# United-atom errors of 1s LCAO functions

A bonding or antibonding combination of two 1s functions can be followed down to zero internuclear distance, where the two nuclei form one nucleus of doubled charge. The bonding combination can reproduce the ground level of this united ion exactly, provided its exponent is free. The antibonding combination misses the 2p level for every exponent, and with the exponent frozen at the nuclear charge its limiting energy is positive.

## Premises and conventions

- One electron moves in the field of two fixed point nuclei, each of charge $Z$, at distance $R$. The treatment is non-relativistic.
- Atomic units are used: lengths in bohr ($a_0$), energies in hartree ($E_h$), exponents in $1/a_0$.
- All energies are electronic. The nuclear repulsion $Z^2/R$ is left out. An electron at rest, infinitely far from the nuclei, has energy zero.
- The nuclei $a$ and $b$ lie on the $z$ axis at $z=-R/2$ and $z=+R/2$. The distances of the electron from them are $r_a$ and $r_b$.

The Hamiltonian and the trial functions are

$$\hat h=-\tfrac12\nabla^2-\frac{Z}{r_a}-\frac{Z}{r_b},\qquad \psi_\pm=\frac{a\pm b}{\sqrt{2(1\pm S)}},$$

$$a=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_a},\qquad b=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_b},\qquad S=\langle a|b\rangle .$$

Inversion through the midpoint exchanges $a$ and $b$. Hence $\psi_+$ is even ($\sigma_g$) and $\psi_-$ is odd ($\sigma_u$). The exponent $\zeta$ is held fixed while $R\to0$.

The reference levels are those of $\hat h$ at $R=0$, a hydrogen-like ion of nuclear charge $2Z$ with energies $-(2Z)^2/(2n^2)$:

- The lowest even level is 1s, at $-2Z^2$.
- Odd parity requires odd $l$, hence $n\ge2$. The lowest odd level is 2p, at $-Z^2/2$.

"Error" below means the limit of the LCAO energy minus the reference level of the same parity.

## Step 1: the integrals

Let $s=\zeta R$. Three dimensionless functions of $s$ are needed: $S$, $K$ and $J$, with

$$\langle a|1/r_a|b\rangle=\zeta K,\qquad \langle a|1/r_b|a\rangle=\zeta J .$$

**Overlap.** Use the spheroidal coordinates $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$, with volume element $\tfrac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. The product $ab$ depends on $\xi$ alone, and the integral over $\varphi$ gives $2\pi$:

$$S=\frac{s^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\; e^{-s\xi}(\xi^2-\eta^2)=e^{-s}\left(1+s+\frac{s^2}{3}\right).$$

**Two-centre density, one-centre potential.** Since $r_a=R(\xi+\eta)/2$, the factor $1/r_a$ cancels one factor of $\xi^2-\eta^2$:

$$K=\frac{s^2}{2}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\; e^{-s\xi}(\xi-\eta)=e^{-s}(1+s).$$

**Density on $a$, potential of $b$.** The density $a^2$ is spherical about $a$. By the shell theorem, a shell of radius $r$ contributes $1/R$ per unit charge if $r<R$, and $1/r$ if $r>R$. With $u=\zeta r$,

$$J=\frac1s\int_0^s4u^2e^{-2u}\,du+\int_s^\infty4u\,e^{-2u}\,du=\frac1s-e^{-2s}\left(1+\frac1s\right).$$

## Step 2: the energies at any distance

Differentiating the exponential gives

$$-\tfrac12\nabla^2 a=\left(-\frac{\zeta^2}{2}+\frac{\zeta}{r_a}\right)a,$$

and likewise for $b$ with $r_b$. With $\langle a|1/r_a|a\rangle=\zeta$, the diagonal element is

$$H_{aa}=-\frac{\zeta^2}{2}+\zeta^2-Z\zeta-Z\zeta J=\frac{\zeta^2}{2}-Z\zeta(1+J).$$

For the off-diagonal element, reflection in the midplane gives $\langle a|1/r_b|b\rangle=\langle a|1/r_a|b\rangle=\zeta K$. Therefore

$$H_{ab}=-\frac{\zeta^2}{2}S+\zeta^2K-2Z\zeta K.$$

The same reflection gives $H_{bb}=H_{aa}$, so that $E_\pm=(H_{aa}\pm H_{ab})/(1\pm S)$. Sorting by powers of $\zeta$,

$$E_\pm=\zeta^2A_\pm(s)+Z\zeta\,B_\pm(s),$$

$$A_\pm=\frac{\tfrac12\pm\left(K-\tfrac12S\right)}{1\pm S},\qquad B_\pm=-2\,\frac{\tfrac12(1+J)\pm K}{1\pm S}.$$

The term with $A_\pm$ is the kinetic energy, and the term with $B_\pm$ is the potential energy.

## Step 3: the bonding limit

As $s\to0$, the functions $S$, $K$ and $J$ all tend to 1. The denominator $1+S$ does not vanish, so direct substitution is allowed:

$$A_+\to\frac12,\qquad B_+\to-2,\qquad E_+\to\frac{\zeta^2}{2}-2Z\zeta=\frac12(\zeta-2Z)^2-2Z^2.$$

The completed square shows both cases of interest. For $\zeta=Z$ the limit is $-3Z^2/2$, with an error of $Z^2/2$. For $\zeta=2Z$ the limit is $-2Z^2$ and the error vanishes. The function itself tends to a single 1s function of exponent $\zeta$, which is the 1s eigenfunction of the united ion when $\zeta=2Z$.

## Step 4: the antibonding limit

Here the numerators and the denominator all tend to zero, so the exponentials must be expanded:

$$S=1-\frac{s^2}{6}+O(s^4),\qquad K=1-\frac{s^2}{2}+\frac{s^3}{3}+O(s^4),\qquad J=1-\frac{2s^2}{3}+\frac{2s^3}{3}+O(s^4).$$

The combinations that occur in $E_-$ are

$$\frac{1+S}{2}-K=\frac{5s^2}{12}-\frac{s^3}{3}+O(s^4),$$

$$K-\frac{1+J}{2}=-\frac{s^2}{6}+O(s^4),\qquad 1-S=\frac{s^2}{6}+O(s^4).$$

In the second combination the cubic terms cancel. Division gives $A_-=\tfrac52-2\zeta R+O(s^2)$ and $B_-=-2+O(s^2)$, hence

$$E_-=\frac{5\zeta^2}{2}-2Z\zeta-2\zeta^3R+O(R^2).$$

The limit at $R\to0$ is

$$E_-(0)=\frac{5\zeta^2}{2}-2Z\zeta .$$

## Step 5: the function behind the antibonding limit

Let $\phi(\mathbf r)=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$ be the 1s function centred at the midpoint. Then $a$ is $\phi$ shifted to $z=-R/2$ and $b$ is $\phi$ shifted to $z=+R/2$. At any point with $r>0$,

$$a-b=R\,\frac{\partial\phi}{\partial z}+O(R^3)=-\zeta R\cos\theta\,\phi+O(R^3).$$

The normalising root is $\sqrt{2(1-S)}=s/\sqrt3+O(s^3)$. The factor $s=\zeta R$ cancels, which leaves

$$\psi_-\to-\sqrt3\,\cos\theta\,\phi .$$

The overall sign has no effect on the energy. The angular part is that of a p function, but the radial part is still that of a 1s function.

The energy of this limiting function in the united field $-2Z/r$ provides a second route to the result. For a function $\cos\theta\,g(r)$, which has $l=1$, the kinetic energy is

$$T=\frac12\,\frac{\int_0^\infty\left(r^2g'^2+2g^2\right)dr}{\int_0^\infty r^2g^2\,dr}.$$

The term with $g'^2$ is the radial part and the term with $2g^2$ is the angular part. For $g=e^{-\zeta r}$ the denominator is $1/(4\zeta^3)$. The radial part becomes $\zeta^2/2$ and the angular part becomes $2\zeta^2$, so $T=5\zeta^2/2$. The mean value of $1/r$ is $\zeta$, so the potential energy is $-2Z\zeta$. The sum is the $E_-(0)$ of Step 4.

## Step 6: the best exponent and the remaining error

Completing the square in the limiting energy gives

$$E_-(0)=\frac52\left(\zeta-\frac{2Z}{5}\right)^2-\frac{2Z^2}{5}.$$

The best exponent is $\zeta=2Z/5$, and the lowest value is $-2Z^2/5$. The 2p level lies at $-Z^2/2$, so an error of $Z^2/10$ remains after optimisation. The limiting function is therefore not the 2p eigenfunction for any $\zeta$. The four cases are:

| Function | Exponent $\zeta$ | Limit of $E$ | United-ion level | Error |
|---|---|---|---|---|
| $\sigma_g$, frozen | $Z$ | $-3Z^2/2$ | $-2Z^2$ (1s) | $Z^2/2$ |
| $\sigma_g$, optimised | $2Z$ | $-2Z^2$ | $-2Z^2$ (1s) | $0$ |
| $\sigma_u$, frozen | $Z$ | $+Z^2/2$ | $-Z^2/2$ (2p) | $Z^2$ |
| $\sigma_u$, optimised | $2Z/5$ | $-2Z^2/5$ | $-Z^2/2$ (2p) | $Z^2/10$ |

## Step 7: where the frozen antibonding error comes from

The 2p eigenfunction for nuclear charge $2Z$ is proportional to $\cos\theta\,r\,e^{-Zr}$. Its exponential is the same as that of the frozen function with $\zeta=Z$. The two functions differ by the factor $r$ and by their normalisation.

Inserting $g=r\,e^{-Zr}$ into the formula for $T$, and taking the mean value of $1/r$, which is $Z/2$, gives the 2p column:

| Contribution | Frozen $\sigma_u$ limit | 2p | Difference |
|---|---|---|---|
| Radial kinetic energy | $Z^2/2$ | $Z^2/6$ | $+Z^2/3$ |
| Angular kinetic energy | $2Z^2$ | $Z^2/3$ | $+5Z^2/3$ |
| Potential energy | $-2Z^2$ | $-Z^2$ | $-Z^2$ |
| Total | $Z^2/2$ | $-Z^2/2$ | $+Z^2$ |

Without the factor $r$, the function keeps a finite amplitude close to the nucleus, where the angular energy density carries the weight $1/r^2$. The angular term is the largest entry in the difference column. The lower potential energy offsets half of the total kinetic excess of $2Z^2$.

## Numerical illustration: $\sigma_u$ of H$_2^+$ with frozen exponent

Take $Z=$ 1 and $\zeta=$ 1 $a_0^{-1}$, with the exponent kept at this value for all $R$.

1. The LCAO limit is $E_-(0)=\tfrac52\zeta^2-2Z\zeta=$ 0.500 $E_h$. It is positive, so it lies above the energy of a free electron at rest.
2. The united 2p level is $-Z^2/2=$ −0.500 $E_h$.
3. The error is 1.00 $E_h$, or 27.2 eV. This is 2.0 times the magnitude of the 2p energy.

The closed formula of Step 2 shows the approach to this limit. At $R=$ 0.01 $a_0$ it gives $E_-=$ 0.4802 $E_h$, while the linear expansion of Step 4 gives 0.4800 $E_h$.

Setting the exponent to $2Z/5=$ 0.400 $a_0^{-1}$ instead lowers the error at $R\to0$ to 2.72 eV, one tenth of the frozen value.

Step 6 is illustrated by the plot of the antibonding limit $E_-(0)$ against the exponent $\zeta$, with $Z=$ 1 held fixed. The curve stays above the 2p level even at its minimum, where the gap is 0.100 $E_h$. At the frozen exponent the limit is positive and the gap has grown to 1.00 $E_h$.

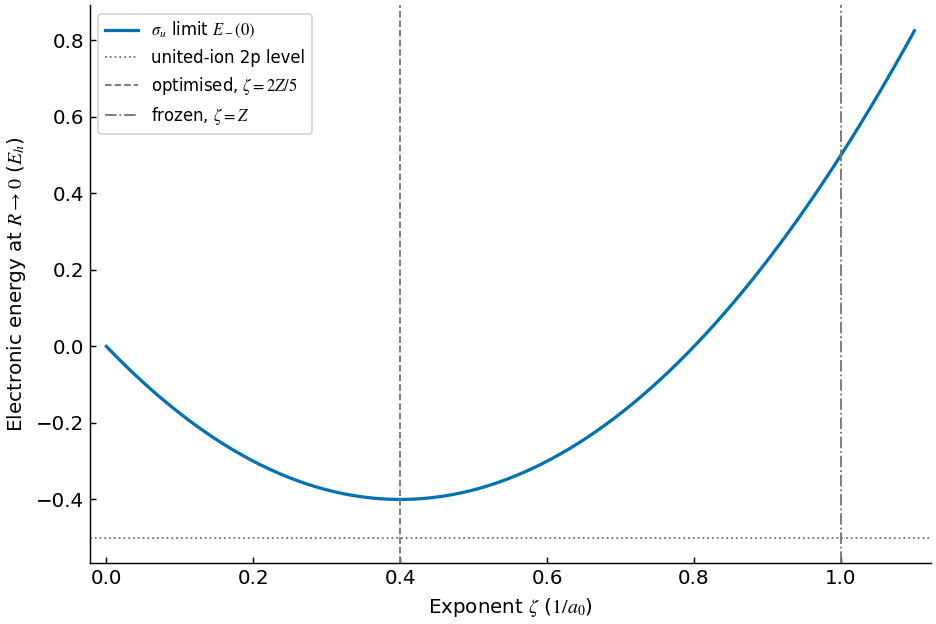

